\section*{Incoherent series law for reflecting grain boundaries}

\subsection*{Premises and conventions}

I consider a contact plug of length $L$ and cross-section $A$, crossed by $N$ identical grain boundaries normal to its axis. They sit at $x=(p-\tfrac12)D$ with $p=1,\dots,N$, so that $L=ND$ and each boundary belongs to one length $D$ of metal. I find the resistance they add first for a single conducting mode and then for the whole plug, from four premises.

\begin{enumerate}
\item The electrons are independent and spin degenerate, at zero temperature and in linear response. Both ends of the plug open into reservoirs that absorb every arriving electron.
\item A boundary reflects with probability $R$, where $0<R<1$, and transmits with probability $T=1-R$, from either side and in every mode. A mode is one transverse state and fixes the angle of incidence, so this is what I mean by angle-independent reflection.
\item There is no phase memory between successive encounters with a boundary: I add the probabilities of paths. The loss of phase does not itself change the direction of motion.
\item Boundaries, grains and side walls conserve the mode index, and the walls do not turn electrons back. The grains are ballistic until I add backscattering to them explicitly.
\end{enumerate}

I write $\mathcal{R}$ for a resistance, to keep it apart from the probability $R$. For $M$ modes with transmission probabilities $\tau_n$, Landauer's formula gives the resistance between the reservoirs:
\begin{equation}
\frac{1}{\mathcal{R}}=\frac{1}{\mathcal{R}_Q}\sum_{n=1}^{M}\tau_n,
\qquad \mathcal{R}_Q=\frac{h}{2e^2}.
\label{eq:landauer}
\end{equation}
Here $e$ is the elementary charge and $\mathcal{R}_Q$ is 12906~$\Omega$. I abbreviate the ratio of reflection to transmission as $r=R/(1-R)$. For numbers I take the assumed model value $R=0.4$, which gives $r=0.667$.

\subsection*{One mode and two boundaries}

The smallest system with repeated reflections has one mode and two boundaries, which I label $\alpha$ and $\beta$. An electron gets through after $m=0,1,2,\dots$ round trips in the grain between them, and each round trip multiplies the probability of the path by $R_\alpha R_\beta$. Adding the probabilities, I obtain
\begin{equation}
T_{\alpha\beta}=T_\alpha T_\beta\sum_{m=0}^{\infty}(R_\alpha R_\beta)^m
=\frac{T_\alpha T_\beta}{1-R_\alpha R_\beta}.
\label{eq:pair}
\end{equation}
Since $1-R_\alpha R_\beta-T_\alpha T_\beta=R_\alpha T_\beta+R_\beta T_\alpha$, this rearranges to
\begin{equation}
\frac{1-T_{\alpha\beta}}{T_{\alpha\beta}}
=\frac{R_\alpha}{T_\alpha}+\frac{R_\beta}{T_\beta}.
\label{eq:add}
\end{equation}
The ratio of reflection to transmission is therefore additive. Writing $T_N$ for the transmission of $N$ identical boundaries, I have $T_2=T/(1+R)=0.429$ and, by a second application of the rule, $T_3=T/(1+2R)=0.333$.

To see what premise 3 removes, I sum amplitudes instead. Each round trip contributes a factor $\sqrt{R_\alpha R_\beta}\,e^{i\phi}$, where $\phi$ includes the reflection phases, and the geometric series gives
\begin{equation}
T_{\mathrm{coh}}(\phi)=\frac{T_\alpha T_\beta}
{1+R_\alpha R_\beta-2\sqrt{R_\alpha R_\beta}\cos\phi}.
\label{eq:coh}
\end{equation}
For $P>|Q|$ the mean of $1/(P-Q\cos\phi)$ over a period is $(P^2-Q^2)^{-1/2}$. The phase average of Eq.~\eqref{eq:coh} thus equals Eq.~\eqref{eq:pair}.

For three identical coherent boundaries I average over two independent, uniformly distributed grain phases. At a fixed phase $\phi$ of the first grain, the first pair acts as one scatterer of transmission $T_{\mathrm{coh}}(\phi)$. Averaging over the second phase then gives, by Eq.~\eqref{eq:add}, the transmission $1/(T_{\mathrm{coh}}^{-1}+r)=T^2/(1+R-2R\cos\phi)$. The remaining average yields
\begin{equation}
\langle T_{3,\mathrm{coh}}\rangle=\frac{T^2}{\sqrt{(1-R)(1+3R)}}
=T_3\sqrt{1-\frac{4R^3}{1+3R}}.
\label{eq:three}
\end{equation}
This is 0.313, below $T_3$. Premise 3 is therefore a different condition from an average over fixed random phases, and from here on I work with probabilities.

\subsection*{One mode and five boundaries}

I number the regions between and outside the boundaries $p=0,\dots,N$, so that boundary $p$ separates regions $p-1$ and $p$. The left reservoir has the higher electrochemical potential, $\mu_L-\mu_R=eV>0$. Within this energy window, $f_p^+$ and $f_p^-$ are the occupations of the right-moving and left-moving states in region $p$. The reservoirs impose $f_0^+=1$ and $f_N^-=0$, and each boundary imposes
\begin{equation}
f_p^+=Tf_{p-1}^+ +Rf_p^-,
\qquad
f_{p-1}^-=Rf_{p-1}^+ +Tf_p^-.
\label{eq:balance}
\end{equation}
These equations show that $f_p^+-f_p^-$ and $f_{p-1}^+-f_{p-1}^-$ both equal $T(f_{p-1}^+-f_p^-)$. The net flux $j=f_p^+-f_p^-$ is hence the same in every region, and evaluating it in region $N$ identifies it as $T_N$. The first equation also gives the step across a boundary:
\begin{equation}
f_{p-1}^+-f_p^+=R\,(f_{p-1}^+-f_p^-)=rj.
\label{eq:step}
\end{equation}
After $N$ steps $f_N^+=1-Nrj$, and this must equal $j$. I arrive at the series law
\begin{equation}
T_N=\frac{1}{1+Nr},
\qquad
\frac{1-T_N}{T_N}=\frac{NR}{1-R},
\label{eq:series}
\end{equation}
together with the occupations
\begin{equation}
f_p^+=\frac{1+(N-p)r}{1+Nr},
\qquad
f_p^-=\frac{(N-p)r}{1+Nr}.
\label{eq:occupations}
\end{equation}
I define the local electrochemical potential as $\mu_R+eVu_p$, with $u_p=(f_p^++f_p^-)/2$. For $N=5$, Eq.~\eqref{eq:balance} is a set of ten linear equations, with the following solution.

\begin{center}
\begin{tabular}{cccc}
\hline
$p$ & $f_p^+$ & $f_p^-$ & $u_p$ \\
\hline
0 & 1.000 & 0.769 & 0.885 \\
1 & 0.846 & 0.615 & 0.731 \\
2 & 0.692 & 0.462 & 0.577 \\
3 & 0.538 & 0.308 & 0.423 \\
4 & 0.385 & 0.154 & 0.269 \\
5 & 0.231 & 0 & 0.115 \\
\hline
\end{tabular}
\end{center}

The transmission is $T_5=0.231$. The direct path contributes $T^5=0.0778$, so paths with reflections carry the larger part of the transmitted flux.

The potential $u_p$ falls by $rj=0.154$ at each boundary and by $j/2=0.115$ at each junction with a reservoir. The current has magnitude $jV/\mathcal{R}_Q$. Dividing each voltage drop by it, I assign $r\mathcal{R}_Q$ to each boundary and $\mathcal{R}_Q/2$ to each end. Their sum, $\mathcal{R}_Q(1+Nr)$, agrees with Eq.~\eqref{eq:landauer}. The end terms remain when the boundaries are removed, so the resistance due to the boundaries is $Nr\mathcal{R}_Q$.

\subsection*{Backscattering inside the grains}

To give the model a bulk resistivity, I let an electron reverse its direction with probability $dx/\ell$ in each length $dx$ of a grain, again without phase memory. The balance of the two streams is
\begin{equation}
\frac{d}{dx}\begin{pmatrix}f^+\\ f^-\end{pmatrix}
=\frac{K}{\ell}\begin{pmatrix}f^+\\ f^-\end{pmatrix},
\qquad
K=\begin{pmatrix}-1&1\\ -1&1\end{pmatrix}.
\label{eq:bulk}
\end{equation}
Because $K^2=0$, a stretch of length $x$ has the transfer matrix $\exp(Kx/\ell)=\mathbf{1}+Kx/\ell$. By Eq.~\eqref{eq:step} and the constancy of $j$, a boundary lowers both occupations by $r(f^+-f^-)$, so its transfer matrix is $\mathbf{1}+rK$. In a product of such matrices the coefficients of $K$ add, whatever their order, and the whole plug has
\begin{equation}
W=\mathbf{1}+sK,\qquad s=Nr+\frac{L}{\ell}.
\label{eq:transfer}
\end{equation}
The matrix $W$ maps the occupations $(1,1-\tau)$ at the left end to $(\tau,0)$ at the right end. Its second row gives $-s+(1+s)(1-\tau)=0$, that is,
\begin{equation}
\frac{1}{\tau}=1+\frac{L}{\ell}+Nr.
\label{eq:tau}
\end{equation}
Ends, grains and boundaries are in series, and the positions of the boundaries do not enter.

\subsection*{From one mode to the plug}

I now take $\ell$, like $R$, to be the same in every mode. The plug then consists of $M$ parallel copies of the model, and
\begin{equation}
\mathcal{R}=\mathcal{R}_S\left(1+\frac{L}{\ell}+Nr\right),
\qquad \mathcal{R}_S=\frac{\mathcal{R}_Q}{M},
\label{eq:plug}
\end{equation}
where $\mathcal{R}_S$ is the Sharvin resistance.

For the metal I take a spherical Fermi surface of radius $k_F$ and count the modes as a continuum. Their transverse wave vectors fill a disc of area $\pi k_F^2$ with density $A/(2\pi)^2$, so $M=k_F^2A/(4\pi)$. The electron density is $n_e=k_F^3/(3\pi^2)$, and the Drude resistivity for a mean free path $\lambda$ is $\rho_0=\hbar k_F/(n_ee^2\lambda)$. It follows that
\begin{equation}
\rho_0\lambda=\frac{3\pi^2\hbar}{e^2k_F^2},
\qquad
\mathcal{R}_SA=\frac{4\pi^2\hbar}{e^2k_F^2}=\frac43\,\rho_0\lambda.
\label{eq:sharvin}
\end{equation}
I fix $\ell$ by requiring that the grain term $\mathcal{R}_SL/\ell$ equal the Drude resistance $\rho_0L/A$, which gives $\ell=4\lambda/3$. I define the boundary resistivity $\rho_{\mathrm{gb}}$ as the boundary term $Nr\mathcal{R}_S$ multiplied by $A/L$. With $L=ND$ the result is
\begin{equation}
\mathcal{R}=\mathcal{R}_S+(\rho_0+\rho_{\mathrm{gb}})\frac{L}{A},
\label{eq:total}
\end{equation}
\begin{equation}
\rho_{\mathrm{gb}}=\frac43\,\frac{\rho_0\lambda}{D}\,\frac{R}{1-R}
=\frac{4\pi^2\hbar}{e^2k_F^2D}\,\frac{R}{1-R}.
\label{eq:result}
\end{equation}
The last form contains neither $N$ nor $\lambda$. The mean free path appears in the first form through the product $\rho_0\lambda$, which the Fermi surface fixes. At given $k_F$, $D$ and $R$, a change of $\lambda$ changes $\rho_0$ and leaves $\rho_{\mathrm{gb}}$ as it was.

\subsection*{Numbers for a plug with five boundaries}

I represent a tungsten contact plug by a cylinder of free-electron model metal, of diameter 20~nm and length 50~nm, with five boundaries at a spacing of 10~nm. I assume $k_F=12$~nm$^{-1}$, keep the assumed $R=0.4$, and compare three assumed mean free paths, 5, 15 and 45~nm. The results belong to this model and are not properties of tungsten.

The cross-section is 314~nm$^2$ and carries $M=3600$ modes. Equation~\eqref{eq:sharvin} gives $\rho_0\lambda=845$~$\Omega\,\mathrm{nm}^2$ and $\mathcal{R}_S=3.59$~$\Omega$. Each boundary adds $r\mathcal{R}_S=2.39$~$\Omega$, and the five together add 11.95~$\Omega$. In the table, $\mathcal{R}_0=\mathcal{R}_S+\rho_0L/A$ is the resistance of the same plug without boundaries.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\lambda$ (nm) & $\rho_0$ ($\Omega$\,nm) & $\rho_{\mathrm{gb}}$ ($\Omega$\,nm) & $\mathcal{R}_0$ ($\Omega$) & $\mathcal{R}$ ($\Omega$) \\
\hline
5 & 168.9 & 75.1 & 30.47 & 42.42 \\
15 & 56.3 & 75.1 & 12.55 & 24.50 \\
45 & 18.8 & 75.1 & 6.57 & 18.52 \\
\hline
\end{tabular}
\end{center}

The difference $\mathcal{R}-\mathcal{R}_0$ is the same in all three rows. The relative weight of the boundaries, $\rho_{\mathrm{gb}}/\rho_0=4\lambda r/(3D)$, grows with $\lambda$ and reaches one at $\lambda=3D/(4r)=11.25$~nm. The grains therefore contribute more than the boundaries in the first row, and less in the other two.

The resistances $\mathcal{R}$ and $\mathcal{R}_0$ fall together as $\lambda$ grows and stay 11.95~$\Omega$ apart, as the figure shows for the same plug with $R=0.4$, $D=10$~nm and $k_F=12$~nm$^{-1}$ held fixed. I also plot the grain term $\rho_0L/A$, which falls as $1/\lambda$ and crosses the constant boundary term at the marked mean free path.

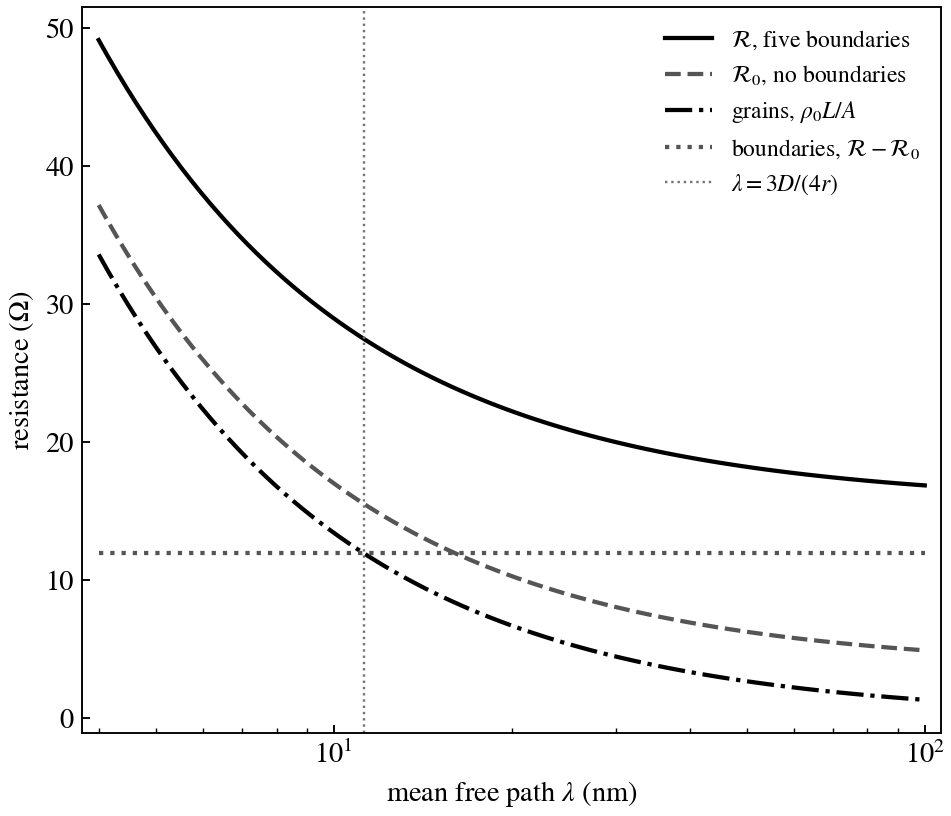

\subsection*{Comparison with the general statement}

One mode reproduces the law for $M$ modes because I made all modes alike. To find what this premise contributes, I allow each mode its own $r_n$ and $\ell_n$, so that Eq.~\eqref{eq:tau} gives the inverse transmission $w_n=1+L/\ell_n+Nr_n$. For two modes, with $\mathcal{R}_S=\mathcal{R}_Q/2$, Eq.~\eqref{eq:landauer} becomes
\begin{equation}
\frac{\mathcal{R}}{\mathcal{R}_S}=\frac{2w_1w_2}{w_1+w_2}
=\bar w-\frac{\delta^2}{\bar w},
\qquad
\bar w=\frac{w_1+w_2}{2},\quad \delta=\frac{w_1-w_2}{2}.
\label{eq:two}
\end{equation}
The term $\bar w$ has the series form of Eq.~\eqref{eq:plug}, and the second term vanishes when the modes are alike.

First I keep the grains ballistic and let the reflections differ. With $\bar r=(r_1+r_2)/2$ and $\Delta=(r_1-r_2)/2$, the added resistance per boundary, in units of $\mathcal{R}_S$, is
\begin{equation}
g_N=\frac{1}{N}\left(\frac{\mathcal{R}}{\mathcal{R}_S}-1\right)
=\bar r-\frac{N\Delta^2}{1+N\bar r}.
\label{eq:gN}
\end{equation}
For $\Delta\neq0$ this decreases with $N$. Assumed reflections of 0.2 and 0.6, whose mean is the $R$ used above, give $g_1=0.667$ and $g_5=0.512$, whereas equal reflections give 0.667 for every $N$. Unequal reflections thus remove the proportionality to $N$.

Next I keep $r$ common to both modes and let the backscattering differ, $1/\ell_{1,2}=(1\pm\eta)/\ell$ with $0\le\eta<1$. Writing $y=L/\ell$ and subtracting the resistance without boundaries, I find from Eq.~\eqref{eq:two}
\begin{equation}
\frac{\mathcal{R}-\mathcal{R}_0}{\mathcal{R}_S}
=Nr\left[1+\frac{\eta^2y^2}{(1+y)(1+y+Nr)}\right].
\label{eq:eta}
\end{equation}
The bracket runs from $1$ at $y=0$ to $1+\eta^2$ as $y\to\infty$. For $\eta\neq0$ the added resistance therefore depends on the strength of the bulk scattering, and for $\eta=0$ it is $Nr\mathcal{R}_S$ at every $y$.

The series law, Eq.~\eqref{eq:series}, thus holds for any $N$ and any number of modes under premises 1 to 4. The boundary resistivity of Eq.~\eqref{eq:result}, with its independence of $\lambda$, holds under the further premises of a spherical Fermi surface, a continuum of modes, and grains that are ballistic or backscatter equally in every mode.